\section*{Problem 1: Which states does hopping connect?}

I put two electrons on two sites with one orthonormal orbital each. The Hamiltonian is
\begin{equation}
H=-t\sum_{\sigma}\left(c_{1\sigma}^{\dagger}c_{2\sigma}+c_{2\sigma}^{\dagger}c_{1\sigma}\right)+U\sum_{i=1,2}n_{i\uparrow}n_{i\downarrow},
\label{eq:H}
\end{equation}
with real $t$ and $U>0$. Energies are counted from twice the common site energy. I want the six two-electron states sorted by what $H$ does to them.

\textbf{Solution.} I fix the signs by the operator order
\begin{equation}
|\!\uparrow,\downarrow\rangle=c_{1\uparrow}^{\dagger}c_{2\downarrow}^{\dagger}|0\rangle,\quad
|\!\downarrow,\uparrow\rangle=c_{1\downarrow}^{\dagger}c_{2\uparrow}^{\dagger}|0\rangle,\quad
|20\rangle=c_{1\uparrow}^{\dagger}c_{1\downarrow}^{\dagger}|0\rangle,\quad
|02\rangle=c_{2\uparrow}^{\dagger}c_{2\downarrow}^{\dagger}|0\rangle .
\end{equation}
The hopping term moves one electron at a time and keeps its spin. Acting on the first state it gives $-t(|20\rangle+|02\rangle)$. Acting on the second it gives $-t(c_{2\downarrow}^{\dagger}c_{2\uparrow}^{\dagger}+c_{1\downarrow}^{\dagger}c_{1\uparrow}^{\dagger})|0\rangle$, and reordering each pair turns this into $+t(|20\rangle+|02\rangle)$. The opposite signs suggest the combinations
\begin{equation}
|s\rangle=\frac{|\!\uparrow,\downarrow\rangle-|\!\downarrow,\uparrow\rangle}{\sqrt2},\qquad
|\tau_0\rangle=\frac{|\!\uparrow,\downarrow\rangle+|\!\downarrow,\uparrow\rangle}{\sqrt2},\qquad
|d_\pm\rangle=\frac{|20\rangle\pm|02\rangle}{\sqrt2}.
\end{equation}
Then
\begin{equation}
H|s\rangle=-2t\,|d_+\rangle,\qquad H|d_+\rangle=U|d_+\rangle-2t\,|s\rangle,\qquad H|d_-\rangle=U|d_-\rangle,\qquad H|\tau_0\rangle=0 .
\label{eq:action}
\end{equation}
With both spins parallel, a hop would put two equal creation operators side by side, and their product vanishes. All three triplets therefore have energy zero. What remains is a two-by-two problem for the singlets $|s\rangle$ and $|d_+\rangle$:
\begin{equation}
h=\left(\begin{array}{cc}0&-2t\\-2t&U\end{array}\right).
\label{eq:h}
\end{equation}

\section*{Problem 2: Why is the answer a spin Hamiltonian?}

Suppose some operator on the four singly occupied states gives zero on the triplets and $-J$ on $|s\rangle$. I want it written in the site spins $\mathbf S_1$ and $\mathbf S_2$, measured in units of $\hbar$.

\textbf{Solution.} With one electron per site, each spin has $\mathbf S_i^2=3/4$. For total spin $S$,
\begin{equation}
\mathbf S_1\cdot\mathbf S_2=\frac12\left[S(S+1)-\frac32\right],
\end{equation}
which is $1/4$ for the triplets and $-3/4$ for the singlet. Subtracting $1/4$ leaves $0$ and $-1$. Since the triplets and $|s\rangle$ span the space, the operator is
\begin{equation}
H_{\mathrm{eff}}=J\left(\mathbf S_1\cdot\mathbf S_2-\frac14\right).
\label{eq:Heff}
\end{equation}
In this convention $J$ is the triplet energy minus the singlet energy, and $J>0$ favours the singlet. The task is now to find $J$.

\section*{Problem 3: What does the first canonical transformation give?}

I split $h=h_0+v$, where $h_0$ is the diagonal part and $v$ the hopping part. I look for an antihermitian generator $G$ such that $e^{G}he^{-G}$ has no term linear in $t$ between $|s\rangle$ and $|d_+\rangle$.

\textbf{Solution.} The expansion in commutators begins
\begin{equation}
e^{G}he^{-G}=h_0+v+[G,h_0]+[G,v]+\frac12[G,[G,h_0]]+\ldots
\end{equation}
I take $G$ of first order in $t$ and require $[G,h_0]=-v$. The linear terms cancel, and the two second-order terms combine to $[G,v]-\frac12[G,v]=\frac12[G,v]$. With
\begin{equation}
K=\left(\begin{array}{cc}0&1\\-1&0\end{array}\right),\qquad
[K,h_0]=U\left(\begin{array}{cc}0&1\\1&0\end{array}\right),
\end{equation}
the condition is met by $G=(2t/U)K$. The second-order term is then
\begin{equation}
\frac12[G,v]=\frac{4t^2}{U}\left(\begin{array}{cc}-1&0\\0&1\end{array}\right).
\label{eq:second}
\end{equation}
The singlet is lowered by $4t^2/U$ while the triplets stay at zero. To second order in $t/U$,
\begin{equation}
J=\frac{4t^2}{U}.
\end{equation}
The factor 4 is the square of the amplitude $2t$ in (\ref{eq:h}). That amplitude is $2t$ because both spin arrangements in $|s\rangle$ feed the same state $|d_+\rangle$.

\section*{Problem 4: Can I finish the transformation in closed form?}

The generator was a multiple of $K$. I keep that form, replace $2t/U$ by a free angle $\varphi$, and ask for the angle that removes the coupling to all orders.

\textbf{Solution.} Because $K^2=-1$, the exponential is a rotation:
\begin{equation}
e^{\varphi K}=\left(\begin{array}{cc}\cos\varphi&\sin\varphi\\-\sin\varphi&\cos\varphi\end{array}\right).
\end{equation}
Multiplying out $h'=e^{\varphi K}he^{-\varphi K}$ gives
\begin{equation}
h'_{12}=-2t\cos2\varphi+\frac U2\sin2\varphi,\qquad
h'_{11}=-2t\sin2\varphi+U\sin^2\varphi .
\end{equation}
The coupling vanishes for $\tan2\varphi=4t/U$. I choose the branch $|\varphi|<\pi/4$, which goes to zero with $t$. With $W=\sqrt{U^2+16t^2}$ this means $\sin2\varphi=4t/W$ and $\cos2\varphi=U/W$, so
\begin{equation}
h'_{11}=-\frac{8t^2}{W}+\frac U2\left(1-\frac UW\right)=\frac{UW-W^2}{2W}=\frac{U-W}{2}.
\end{equation}
The singlet energy is $-J$ with
\begin{equation}
J=\frac{\sqrt{U^2+16t^2}-U}{2}.
\label{eq:J}
\end{equation}
The trace of $h$ is preserved, so the other singlet lies at $U+J$. I let the rotation act as the identity on the triplets and on $|d_-\rangle$. The transformed Hamiltonian then has no matrix elements between the singly occupied states and the rest, and its block on the singly occupied states is (\ref{eq:Heff}) with this $J$.

The spins in (\ref{eq:Heff}) are thus spins in the transformed frame. In the original frame the lowest singlet is $\cos\varphi|s\rangle+\sin\varphi|d_+\rangle$, and its doubly occupied weight is
\begin{equation}
p=\sin^2\varphi=\frac12\left(1-\frac{U}{\sqrt{U^2+16t^2}}\right).
\label{eq:p}
\end{equation}
The Hellmann--Feynman theorem gives the same weight as the derivative of $-J$ with respect to $U$ at fixed $t$.

\section*{Problem 5: Where does the expansion in $t/U$ converge?}

I want all the terms of $J$, the range in which they sum to (\ref{eq:J}), and a bound on the error of the first term.

\textbf{Solution.} Squaring $2J+U=\sqrt{U^2+16t^2}$ gives
\begin{equation}
J(J+U)=4t^2 .
\label{eq:quad}
\end{equation}
With $y=J/U$ and $x=4t^2/U^2$ this reads $y+y^2=x$, and the root that vanishes with $x$ is $y=(\sqrt{1+4x}-1)/2$. The generating function of the Catalan numbers $C_n$ gives
\begin{equation}
\frac JU=\sum_{n=0}^{\infty}(-1)^nC_n\,x^{n+1},\qquad C_n=\frac{1}{n+1}\left(\begin{array}{c}2n\\n\end{array}\right).
\end{equation}
With $C_0=C_1=1$ and $C_2=2$,
\begin{equation}
J=\frac{4t^2}{U}-\frac{16t^4}{U^3}+\frac{128t^6}{U^5}-\ldots
\label{eq:series}
\end{equation}
The ratio of successive terms has magnitude
\begin{equation}
\frac{C_{n+1}x^{n+2}}{C_nx^{n+1}}=\frac{2(2n+1)}{n+2}\,x ,
\end{equation}
which tends to $4x$. The series converges for $4x<1$, that is, for $4|t|<U$. For $4x>1$ the terms grow at large $n$ and the series diverges, although (\ref{eq:J}) stays finite. At $4x=1$ I use $C_n\le4^n/(n+1)$. The terms tend to zero, they decrease in magnitude and they alternate, so the series still converges. By Abel's theorem its sum is still $J/U$.

For $4|t|\le U$ the terms alternate and decrease from the first one on. Hence $J$ lies between the one-term and the two-term sum. For any $t\neq0$, equation (\ref{eq:quad}) also gives the relative excess of the first term:
\begin{equation}
\frac{4t^2/U}{J}-1=\frac JU .
\label{eq:excess}
\end{equation}

\section*{Problem 6: What does a site offset change?}

I add $\frac{\varepsilon}{2}(n_1-n_2)$ to $H$, so that $\varepsilon$ is the full difference between the two site energies. I assume $|\varepsilon|<U$ and $t\neq0$, and I want $J$ again.

\textbf{Solution.} The offset is zero on singly occupied states, and the triplets stay at zero energy. The doubly occupied states now have the diagonal energies $U+\varepsilon$ for $|20\rangle$ and $U-\varepsilon$ for $|02\rangle$. Each couples to $|s\rangle$ with amplitude $-\sqrt2\,t$. For a singlet $a|s\rangle+b|20\rangle+c|02\rangle$ of energy $E$ I have
\begin{equation}
Ea=-\sqrt2\,t(b+c),\qquad (E-U-\varepsilon)b=-\sqrt2\,ta,\qquad (E-U+\varepsilon)c=-\sqrt2\,ta .
\end{equation}
Below both energies $U\pm\varepsilon$, I can eliminate $b$ and $c$. With $E=-J$,
\begin{equation}
J=\frac{2t^2}{U+J+\varepsilon}+\frac{2t^2}{U+J-\varepsilon}=\frac{4t^2(U+J)}{(U+J)^2-\varepsilon^2}.
\label{eq:offset}
\end{equation}
For $J>-(U-|\varepsilon|)$ the left side rises with $J$ and the right side falls from infinity to zero. There is one root in this range, and it belongs to the lowest singlet. At $J=0$ the right side is positive, so the root is positive. Because the right side falls with $J$, the root also obeys
\begin{equation}
0<J<\frac{4t^2U}{U^2-\varepsilon^2}.
\end{equation}
Hence $J$ vanishes with $t$. Putting $J\to0$ on the right of (\ref{eq:offset}) gives the leading term
\begin{equation}
J\simeq\frac{4t^2U}{U^2-\varepsilon^2}\qquad(t\to0\ \mbox{at fixed}\ U,\varepsilon).
\label{eq:offlead}
\end{equation}
The offset brings one doubly occupied state closer and moves the other away. The sum of the two inverse energies grows, so a nonzero offset of either sign raises the leading exchange by the factor $1/(1-\varepsilon^2/U^2)$. At $\varepsilon=0$, equation (\ref{eq:offset}) reduces to (\ref{eq:quad}).

\section*{Problem 7: How does a twist enter the hopping?}

My two sites are now the carbon $p$ orbitals of the $\pi$ bond in a model of ethylene. Each is perpendicular to the C--C axis, and $\theta$ is the angle between them. I keep the bond length and $U$ fixed, and I take the one-electron operator $f$ between the two orbitals to be symmetric under rotations about the axis and reflections in planes through it. I want $t(\theta)$.

\textbf{Solution.} I put the axis along $z$ and the first orbital along $x$. The second orbital is $\cos\theta\,p_x+\sin\theta\,p_y$ on the other carbon. Reflection in the $xz$ plane keeps $p_x$ and reverses $p_y$, so the element of $f$ between $p_x$ on one carbon and $p_y$ on the other vanishes. What remains is
\begin{equation}
t(\theta)=t_0\cos\theta ,
\label{eq:twist}
\end{equation}
where $t_0$ is the hopping of the planar bond. Inserted in (\ref{eq:J}), this gives
\begin{equation}
J(\theta)=\frac{\sqrt{U^2+16t_0^2\cos^2\theta}-U}{2}.
\label{eq:Jtheta}
\end{equation}
Between the planar and the perpendicular geometry $J$ falls steadily to zero. At $\theta=\pi/2$ the model has four degenerate lowest states, three triplets and one singlet.

The triplet energy does not depend on $\theta$, and the singlet energy is $-J(\theta)$. Twisting the singlet from planar to perpendicular therefore costs the energy $J(0)$ in this model. If $4|t_0|>U$, the expansion (\ref{eq:series}) converges from the angle
\begin{equation}
\theta_c=\arccos\frac{U}{4|t_0|}
\label{eq:thc}
\end{equation}
up to $\pi/2$, and diverges for smaller twists.

\section*{Problem 8: What are the numbers for the twisted bond?}

I assume $t_0=2.5$~eV and $U=8$~eV for the model bond. I want $J$ along the twist, the angle where the expansion starts to converge, the angle where $J$ equals $k_BT$ at $T=300$~K, and the effect of an offset.

\textbf{Solution.} Here $4t_0$ exceeds $U$, so (\ref{eq:thc}) applies and gives $\theta_c=36.9^\circ$. The planar bond lies outside the range of the expansion, and the three twisted geometries in the table lie inside it. Energies are in eV.

\begin{center}
\begin{tabular}{ccccc}
$\theta$ & $t$ & $J$ from (\ref{eq:Jtheta}) & $4t^2/U$ & $4t^2/U-16t^4/U^3$\\
\hline
$0^\circ$ & 2.5 & 2.4031 & 3.1250 & 1.9043\\
$40^\circ$ & 1.9151 & 1.5381 & 1.8338 & 1.4135\\
$60^\circ$ & 1.2500 & 0.7170 & 0.7812 & 0.7050\\
$80^\circ$ & 0.4341 & 0.0931 & 0.0942 & 0.0931
\end{tabular}
\end{center}

By (\ref{eq:excess}) the first term is too large by 30\,\% for the planar bond and by 1.2\,\% at $80^\circ$. The doubly occupied weight (\ref{eq:p}) of the lowest singlet falls from 0.19 to 0.011 between the same two geometries. The cost of twisting the singlet to the perpendicular geometry is the first entry for $J$, 2.40 eV.

The closed form (\ref{eq:Jtheta}) is compared with the one-term and two-term sums of (\ref{eq:series}) in the figure, along the whole twist at fixed $t_0=2.5$~eV and $U=8$~eV. Short of the perpendicular geometry $J$ lies between the two sums, and both close in on it as the twist grows. Neither sum shows a break at $\theta_c$, the vertical line, although the full series diverges to its left.

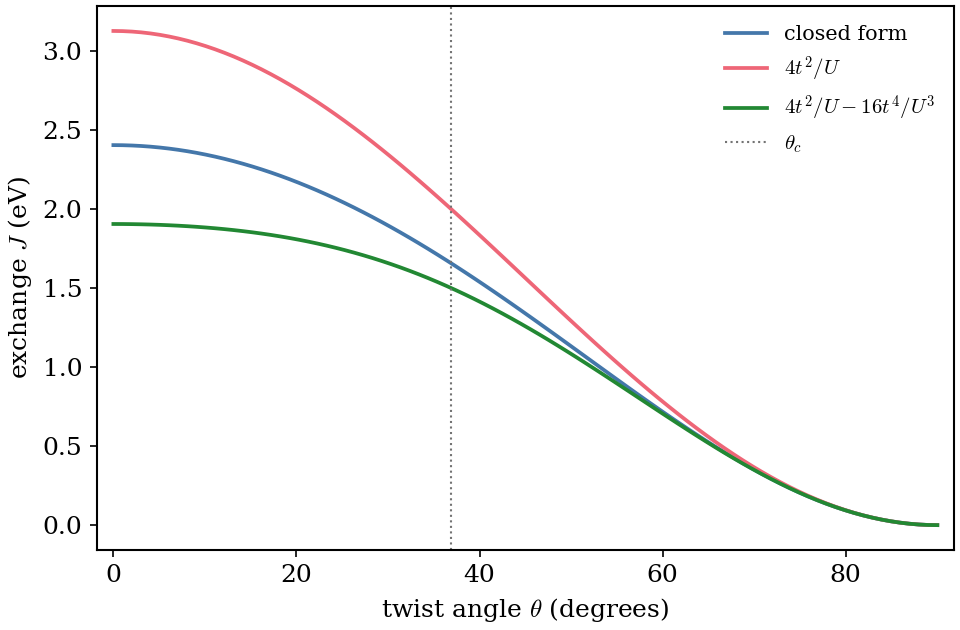

For the thermal angle I set $J=k_BT$ in (\ref{eq:quad}) and solve for the twist:
\begin{equation}
\cos\theta_T=\frac{\sqrt{k_BT\,(k_BT+U)}}{2t_0}.
\end{equation}
This gives $\theta_T=84.8^\circ$. Between $\theta_T$ and the perpendicular geometry the splitting is smaller than $k_BT$. In a canonical ensemble at fixed twist, the three triplets together have $3e^{-J/k_BT}$ times the population of the lowest singlet. At $\theta_T$ this ratio is $3/e=1.10$.

Last, I let the two carbon orbitals differ by an assumed offset $\varepsilon=3$~eV and stay at $80^\circ$. The leading term (\ref{eq:offlead}) gives 0.1096~eV, and the root of (\ref{eq:offset}) is 0.1077~eV. The leading term is too large by 1.8\,\%. Without the offset $J$ was 0.0931~eV, so the offset strengthens the exchange in this twisted model bond.